# Appendix: Limits and scaling of photo-induced copper dissolution

## Premises and governing relations

Two copper pads of equal area contact the p side and the n side of a silicon photodiode, and one electrolyte covers both. Light drives a photocurrent $I_{\rm ph}$. The p side becomes positive by the photovoltage $V$, so a net current $I$ leaves the p-side pad, crosses the electrolyte and returns through the n-side pad. The p-side pad is the anode and dissolves.

The model has three premises. The junction obeys the diode law with ideality $m$ and dark saturation current $I_0$. Electrolyte resistance and mass-transport limits are left out. Each pad has an anodic and a cathodic partial reaction, which balance at the common corrosion potential with partial currents $I_k$. Then

$$I=I_{\rm ph}-I_0\left[\exp\!\left(\frac{eV}{mkT}\right)-1\right],\qquad V=\eta_a+\eta_c,$$

$$I=I_k\left[\exp\frac{\eta_a}{b_a}-\exp\frac{-\eta_a}{b_c}\right]=I_k\left[\exp\frac{\eta_c}{b_c}-\exp\frac{-\eta_c}{b_a}\right].$$

Here $\eta_a$ is the anodic polarisation of the p-side pad, and $\eta_c$ is the magnitude of the cathodic polarisation of the n-side pad. The slopes $b_a$ and $b_c$ are voltages per factor $\exp(1)$ in current; slopes per decade are larger by $\ln 10$.

The pad relations make $I$ an increasing function of $V$ that vanishes at $V=0$. The diode law gives $I_{\rm ph}-I$ the sign of $V$. For $I_{\rm ph}>0$ both conditions hold together for $V>0$ alone, hence

$$0<I<I_{\rm ph}.$$

This is the photocurrent cap. The partial dissolution current of the p-side pad is $I_d=I_k\exp(\eta_a/b_a)=I+I_k\exp(-\eta_a/b_c)$. It equals $I_k$ in the dark and stays below $I_{\rm ph}+I_k$ under light.

## Dimensional analysis

The quantities $I,I_{\rm ph},I_0,I_k$ are currents, and $mkT/e,b_a,b_c$ are voltages. Seven quantities with two independent dimensions leave five groups:

$$y=\frac{I}{I_0},\quad x=\frac{I_{\rm ph}}{I_0},\quad \gamma=\frac{I_k}{I_0},\quad \nu=\frac{mkT}{e(b_a+b_c)},\quad \sigma=\frac{b_a}{b_a+b_c}.$$

With $u=y/\gamma=I/I_k$, let $A=\exp(\eta_a/b_a)$ and $C=\exp(\eta_c/b_c)$. The complete model becomes an explicit relation for the light needed to drive a given current:

$$x=y-1+\left(A^{\sigma}C^{1-\sigma}\right)^{1/\nu},\qquad A-A^{-\sigma/(1-\sigma)}=u,\quad C-C^{-(1-\sigma)/\sigma}=u.$$

Exchanging $\sigma$ and $1-\sigma$ exchanges $A$ and $C$ and leaves $x(y)$ unchanged.

## Tafel regime

For $u\gg1$ the reverse terms are small. One iteration gives $\ln A\simeq\ln u+u^{-1/(1-\sigma)}$ and $\ln C\simeq\ln u+u^{-1/\sigma}$, so

$$\nu\ln(1+x-y)=\ln u+\sigma u^{-1/(1-\sigma)}+(1-\sigma)u^{-1/\sigma}+\dots$$

In the same order, $I_d/I=1+u^{-1/(1-\sigma)}$: dissolution current and net current coincide in the Tafel limit. Dropping the reverse terms leaves the Tafel relation

$$y=\gamma(1+x-y)^{\nu},$$

from which $\sigma$ has disappeared. Logarithmic differentiation gives the local light exponent

$$p=\frac{d\ln y}{d\ln x}=\frac{\nu x}{1+x-(1-\nu)y}.$$

For $\nu<1$ the denominator exceeds the numerator by $1+(1-\nu)(x-y)>0$, so $p<1$: the response is sublinear. For $x\gg1$, $p$ tends to $\nu$ when $y/x\to0$ and to 1 when $y/x\to1$.

## Strong and weak light

**Slow kinetics, strong light.** If $x\gg1$ and $y\ll x$, expansion of the Tafel relation gives

$$y=\gamma x^\nu\left[1+\frac{\nu}{x}-\nu\gamma x^{\nu-1}+\dots\right].$$

The leading term is the sublinear law

$$I\simeq I_k\left(\frac{I_{\rm ph}}{I_0}\right)^{mkT/[e(b_a+b_c)]}.$$

The first correction comes from the unity in the diode law. The second comes from the current that the pads withdraw from the junction.

**Photocurrent-limited Tafel range.** If the junction takes a small part of the photocurrent, then

$$y=x-\left[\left(\frac{x}{\gamma}\right)^{1/\nu}-1\right]+\dots$$

The leading response is linear and lies at the cap. The bracket is the junction current.

**Weak light.** For small $V$ each pad is a resistor, and $V=2\sigma(1-\sigma)(b_a+b_c)u$. The quadratic term vanishes, because for equal pads $V$ is an odd function of $I$. The ratio of pad resistance to junction resistance is

$$\rho=\frac{2\sigma(1-\sigma)}{\nu\gamma}.$$

The diode law to second order reads $x=(1+\rho)y+\rho^2y^2/2$, and its inversion gives

$$y=\frac{x}{1+\rho}-\frac{\rho^2x^2}{2(1+\rho)^3}+\dots$$

The weak-light response is thus linear for slow kinetics too, with the slope of a current divider.

## Crossover and master curve

For $\nu<1$ the asymptotes $y=x$ and $y=\gamma x^\nu$ meet at

$$x_c=\gamma^{1/(1-\nu)},\qquad I_{{\rm ph},c}=I_0\left(\frac{I_k}{I_0}\right)^{1/(1-\nu)}.$$

Let $\theta=I/I_{\rm ph}$ be the fraction of the photocurrent that passes through the pads. Where $x-y\gg1$, the Tafel relation reduces to a curve with one parameter:

$$\theta=\lambda(1-\theta)^\nu,\qquad \lambda=\gamma x^{\nu-1}=\left(\frac{x_c}{x}\right)^{1-\nu}.$$

Its expansion at small $\lambda$ is

$$\theta=\lambda-\nu\lambda^2+\frac{\nu(3\nu-1)}{2}\lambda^3+\dots$$

At large $\lambda$, $1-\theta\simeq\lambda^{-1/\nu}$. The value $\theta=1/2$ belongs to $x=2x_c$ for every $\nu<1$. Restoring the unity in the diode law shifts this point to

$$x_{1/2}=2x_c\left[1+\frac{\nu}{(1-\nu)x_c}+\dots\right].$$

The leading regimes for $\nu<1$, with $1-\nu$ not small and $\sigma$, $1-\sigma$ of order one, are:

| Kinetics | Light | Leading current |
|---|---|---|
| $\gamma\gg1$, $\gamma^\nu\gg1$ | $x\ll x_c$ | $y=x$ |
| $\gamma\gg1$, $\gamma^\nu\gg1$ | $x\gg x_c$ | $y=\gamma x^\nu$ |
| $\gamma\ll1$, $\nu\ll1$, $\rho\gg1$ | $x\ll1$ | $y=x/\rho$ |
| $\gamma\ll1$, $\nu\ll1$, $\rho\gg1$ | $x\gg1$, $\nu\ln x\ll1$ | $y=(\ln x)/\rho$ |
| $\gamma\ll1$, $\nu\ll1$, $\rho\gg1$ | $\nu\ln x\gg1$ | $y=\gamma x^\nu$ |

The first row joins two ranges. The pads are ohmic for $x\ll\gamma$ and in the Tafel regime for $\gamma\ll x\ll x_c$. The logarithmic row follows from the limit of small $\nu$ below.

## Limits of the remaining parameters

**Exponent $\nu$.** As $\nu\to0$ at fixed $x$, $\gamma$ and $\sigma$, the voltage becomes small against both $b_a$ and $b_c$, and the pads become ohmic. Then $\rho y=\ln(1+x-y)$, and

$$y=\frac{\ln(1+x)}{\rho}\left[1-\frac{1}{\rho(1+x)}+\dots\right].$$

The Tafel law therefore requires $\nu\ln x\gg1$ when the pads take little of the photocurrent. At $\nu=1$ the Tafel relation gives $y=\gamma(1+x)/(1+\gamma)$, which is linear in the light apart from an offset. For $\nu>1$, $\lambda$ grows with light, so the order of the kinetic and photocurrent-limited regimes is reversed.

If the slopes are $b_a=kT/(\alpha_a e)$ and $b_c=kT/(\alpha_c e)$ with constant transfer coefficients, then $\nu=m\alpha_a\alpha_c/(\alpha_a+\alpha_c)$, and temperature drops out of the exponent.

**Kinetic ratio $\gamma$.** For small $\gamma$ the current is proportional to $\gamma$. For large $\gamma$ at fixed $x$, $\rho\to0$ and $y\simeq x(1-\rho)$ for weak light, so the current approaches the cap.

**Slope fraction $\sigma$.** As $\sigma\to0$ at fixed $u>1$,

$$\frac{V}{b_a+b_c}=\ln u+\sigma\ln\left(1+\frac1u\right)+\dots$$

Symmetry gives the limit $\sigma\to1$ by replacing $\sigma$ with $1-\sigma$.

**Pad areas.** Let the p-side and n-side areas be $S_p$ and $S_n$, with the same corrosion current density $j_k$. Adding the two Tafel voltages replaces $I_k$ by $j_kS_p^\sigma S_n^{1-\sigma}$. In the sublinear regime the dissolution current density is

$$\frac{I}{S_p}=j_k\left(\frac{S_n}{S_p}\right)^{1-\sigma}\left(\frac{I_{\rm ph}}{I_0}\right)^\nu.$$

A small p-side pad wired against a large n-side pad thus dissolves faster per unit area.

## Numbers for a model test chip

The model chip has square copper pads of side 0.1 mm at 298 K. The assumed parameters are $m=$ 1, $I_0=$ 0.001 nA, $b_a=$ 30 mV, $b_c=$ 60 mV and $j_k=$ 0.01 A m⁻². The slopes correspond to 69.1 and 138 mV per decade. All results below belong to this model.

The groups are $\nu=$ 0.285, $\sigma=$ 0.333 and $\gamma=$ 100, with $I_k=$ 0.100 nA. The asymptotes cross at $I_{{\rm ph},c}=$ 0.629 nA. In the Tafel relation, half of the photocurrent passes through the pads at 1.26 nA. In the weak-light limit the fraction is 0.985.

The plot below shows the net current from the Tafel relation against the photocurrent, with $I_0=$ 0.001 nA, $I_k=$ 0.100 nA and $\nu=$ 0.285 held fixed, together with its two asymptotes. The current starts close to the photocurrent cap, runs below both asymptotes around their crossing and then approaches the sublinear power law.

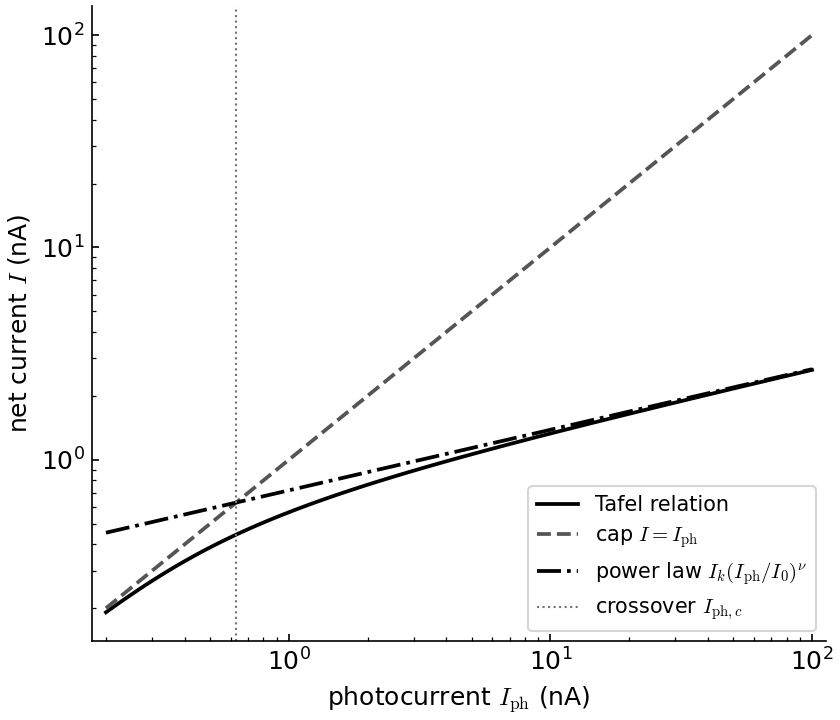

The Tafel relation gives:

| $I_{\rm ph}$ (nA) | $I$ (nA) | $I_k(I_{\rm ph}/I_0)^\nu$ (nA) | $I/I_{\rm ph}$ | Local exponent $p$ |
|---|---|---|---|---|
| 1 | 0.566 | 0.718 | 0.566 | 0.478 |
| 10 | 1.33 | 1.38 | 0.133 | 0.315 |
| 100 | 2.65 | 2.67 | 0.0265 | 0.291 |
| 1000 | 5.14 | 5.15 | 0.00514 | 0.286 |
| 10000 | 9.94 | 9.94 | 9.94 × 10⁻⁴ | 0.286 |

The reverse reactions can be restored through the complete relation. It assigns the currents of the first and fourth rows to photocurrents of 1.04 and 1000 nA.

For an assumed release of two electrons per copper atom, the fourth-row current removes 1.02 × 10⁻¹³ kg of copper from the p-side pad in 60 s. This follows from $\Delta M=I\,t\,M_{\rm Cu}/(2e)$ with $M_{\rm Cu}=$ 63.546 amu.

A tenfold reduction of that current requires the light to fall by a factor of 1160 in the complete model. Extrapolation of the power law gives $10^{1/\nu}=$ 3200. The required factor is smaller because the local exponent rises toward the crossover. In the sublinear regime, a tenfold increase of the n-side pad area at fixed p-side area multiplies the dissolution current density by 4.64.